## Shot noise of a two-state silicon dot

Consider a gate-defined MOS dot in silicon, connected to two electron reservoirs. One non-degenerate level, a single combination of orbital, valley and spin, lies in the bias window. The dot then has two states: empty (0) and occupied by one transport electron (1). This is a model system with the following premises.

- The bias is large: at the level energy the left reservoir is full and the right one is empty. Electrons enter from the left at rate $\Gamma_L$ and leave to the right at rate $\Gamma_R$, with no reverse steps.
- Tunnelling is sequential and memoryless, with constant positive rates.
- All other levels and charge states are excluded.

The elementary charge is $e>0$, and $I$ is the magnitude of the mean current. The noise $S$ is the one-sided spectral density at zero frequency,

$$S=2\int_{-\infty}^{\infty}\langle\delta I(\tau)\,\delta I(0)\rangle\,d\tau ,\qquad F=\frac{S}{2eI}.$$

### Occupation and current

Let $p_1$ be the probability that the dot is occupied, and let $\Gamma=\Gamma_L+\Gamma_R$. The rate equation is

$$\dot p_1=\Gamma_L(1-p_1)-\Gamma_R\,p_1=\Gamma_L-\Gamma p_1 .$$

Its stationary solution is $\bar p_1=\Gamma_L/\Gamma$. Electrons therefore reach the right reservoir at the mean rate

$$k=\Gamma_R\,\bar p_1=\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R},\qquad I=ek .$$

### Correlation between tunnelling events

Let $N(t)$ be the number of electrons that have entered the right reservoir during a window of length $t$, with the dot stationary at its start. Each such event leaves the dot empty. Solving the rate equation with $p_1(0)=0$ gives the occupation a time $\tau$ later,

$$p_1(\tau)=\frac{\Gamma_L}{\Gamma}\left(1-e^{-\Gamma\tau}\right).$$

The rate of a further event at that time is $\Gamma_R\,p_1(\tau)=k(1-e^{-\Gamma\tau})$. The joint density of two events separated by $\tau>0$ is thus $k^2(1-e^{-\Gamma\tau})$, from which the uncorrelated value $k^2$ is subtracted. At coincidence, the count in an interval $dt$ is 0 or 1 to first order in $dt$, so its variance is $k\,dt$. Together,

$$C(\tau)=k\,\delta(\tau)-k^2e^{-\Gamma|\tau|}.$$

The negative term expresses the refilling step: after one electron has left, the next cannot leave until the dot has been filled again.

Integrating $C$ over both times in the window gives

$$\operatorname{Var}N(t)=kt-2k^2\int_0^t(t-\tau)e^{-\Gamma\tau}d\tau
=kt-\frac{2k^2}{\Gamma}\left[t-\frac{1-e^{-\Gamma t}}{\Gamma}\right].$$

### Zero-frequency noise

The counts at the two junctions differ by the change in occupation, $N_L(t)-N_R(t)=n(t)-n(0)$, where $N_R=N$ and $n$ is 0 or 1. With constant capacitances, the charge registered in the external circuit is $e[\alpha N_L+(1-\alpha)N_R]$ with $0\le\alpha\le1$. It equals $e(N+Y)$, where $Y=\alpha[n(t)-n(0)]$ and $|Y|\le1$. By the Cauchy–Schwarz inequality,

$$|\operatorname{Var}(N+Y)-\operatorname{Var}N|\le 1+2\sqrt{\operatorname{Var}N}.$$

The right side grows no faster than $\sqrt t$ at long times, so it vanishes after division by $t$. Counting at the right junction therefore gives the zero-frequency noise of the external current:

$$S=2e^2\lim_{t\to\infty}\frac{\operatorname{Var}N(t)}{t}
=2e^2k\left(1-\frac{2k}{\Gamma}\right).$$

Dividing by $2eI=2e^2k$ and inserting $k$ yields

$$\boxed{F=1-\frac{2\Gamma_L\Gamma_R}{(\Gamma_L+\Gamma_R)^2}
=\frac{\Gamma_L^2+\Gamma_R^2}{(\Gamma_L+\Gamma_R)^2}}$$

The first form shows that $F<1$ for positive rates. The equivalent form

$$F=\frac12+\frac{(\Gamma_L-\Gamma_R)^2}{2(\Gamma_L+\Gamma_R)^2}$$

shows that $F\ge\tfrac12$, with equality when the rates are equal. Hence $\tfrac12\le F<1$. The upper bound is approached when the ratio of the rates tends to zero or infinity.

The bounds $\tfrac12\le F<1$ can be read from the plot of $F$ against $\Gamma_L/\Gamma_R$, the only parameter on which it depends. The curve touches $\tfrac12$ at equal rates and rises symmetrically on the logarithmic axis towards the Poisson value 1 as either barrier becomes much the slower one.

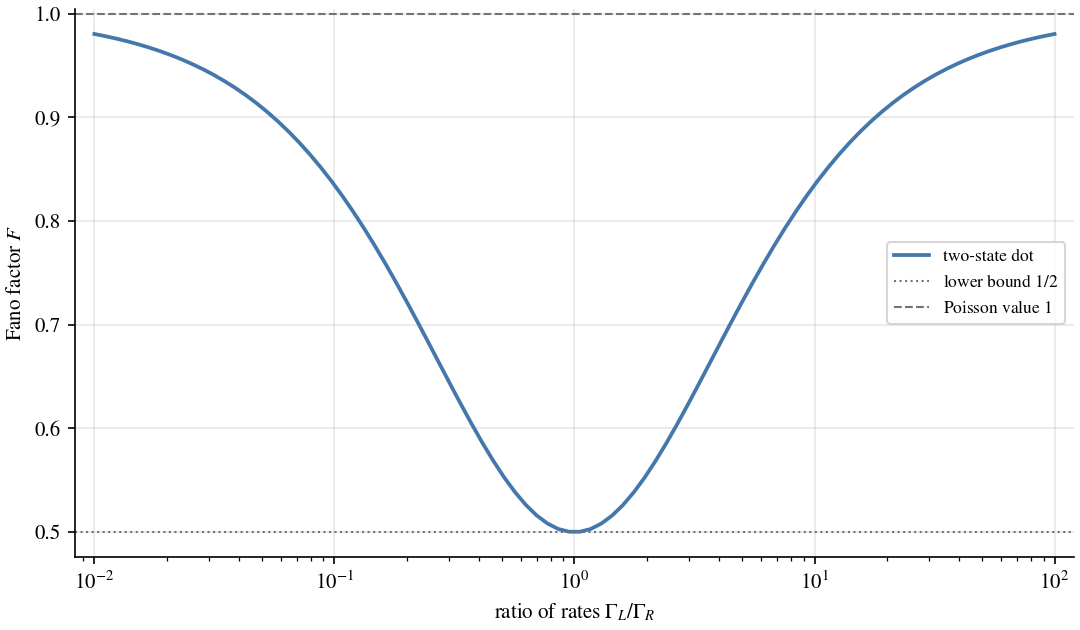

### Rates differing by a factor of 20

Take the left barrier as the faster one, with $\Gamma_L/\Gamma_R=$ 20, and an assumed slow rate $\Gamma_R=$ 10⁷ s⁻¹. The model gives:

| Quantity | Value |
|---|---|
| Mean occupation $\bar p_1$ | 0.952 |
| Current $I$ | 1.53 pA |
| Fano factor $F$ | 0.9093 |
| Poisson noise $2eI$ | 4.89 × 10⁻³¹ A²/Hz |
| Noise $S=2eIF$ | 4.45 × 10⁻³¹ A²/Hz |

The Fano factor depends on the ratio of the rates alone, whereas $I$ and $S$ also scale with the assumed slow rate.

The closed form for the variance also shows how the noise reduction develops with the length of the counting window. Since $\langle N(t)\rangle=kt$,

$$F_t\equiv\frac{\operatorname{Var}N(t)}{\langle N(t)\rangle}
=F+(1-F)\,\frac{1-e^{-\Gamma t}}{\Gamma t}.$$

| $\Gamma t$ | $t$ (ns) | $F_t$ |
|---|---|---|
| 0.1 | 0.476 | 0.9956 |
| 1 | 4.76 | 0.9666 |
| 10 | 47.6 | 0.9184 |
| 100 | 476 | 0.9102 |

The factor $(1-e^{-\Gamma t})/(\Gamma t)$ is the average of $e^{-y}$ over $0<y<\Gamma t$. It falls from 1 to 0 as the window lengthens, so $F_t$ falls from 1 to $F$.

### Comparison with the general statement

The two-state dot is an example of a renewal process. Suppose that successive waiting times $T$ between counts are independent and identically distributed, with finite mean and finite nonzero variance. The renewal theorem for the variance then states that

$$F=\frac{\operatorname{Var}T}{\langle T\rangle^2}.$$

Here each cycle consists of a filling time followed by an emptying time. The two are independent and exponentially distributed, so their means and variances add:

$$\langle T\rangle=\frac1{\Gamma_L}+\frac1{\Gamma_R},\qquad
\operatorname{Var}T=\frac1{\Gamma_L^2}+\frac1{\Gamma_R^2}.$$

Multiplying numerator and denominator of $\operatorname{Var}T/\langle T\rangle^2$ by $\Gamma_L^2\Gamma_R^2$ reproduces the boxed result.

For the rates above, the mean filling time is 5 ns and the mean emptying time is 100 ns. The cycle has mean 105.0 ns and standard deviation 100.1 ns. The squared ratio of standard deviation to mean is 0.9093, which agrees with the Fano factor obtained from the correlation function.

This comparison also explains the two bounds. With equal rates, two steps of equal mean duration share the cycle; the variance is twice that of one step, while the squared mean is four times as large, so $F=\tfrac12$. With very unequal rates, the slow step sets both the mean and the variance, and $F$ approaches the value 1 of a single exponential waiting time.

Finally, the relation can be inverted. With $\rho\ge1$ the ratio of the faster to the slower rate, $1-F=2\rho/(1+\rho)^2$ is a quadratic equation for $\rho$, whose larger root is

$$\rho=\frac{F+\sqrt{2F-1}}{1-F}.$$

Inserting the computed $F$ returns $\rho=$ 20. Exchanging $\Gamma_L$ and $\Gamma_R$ changes neither $I$ nor $F$, so these two quantities determine the pair of rates but not which barrier is the slower one. The mean occupation distinguishes the two cases: it is 0.952 when the left barrier is faster and 0.0476 when the right barrier is faster.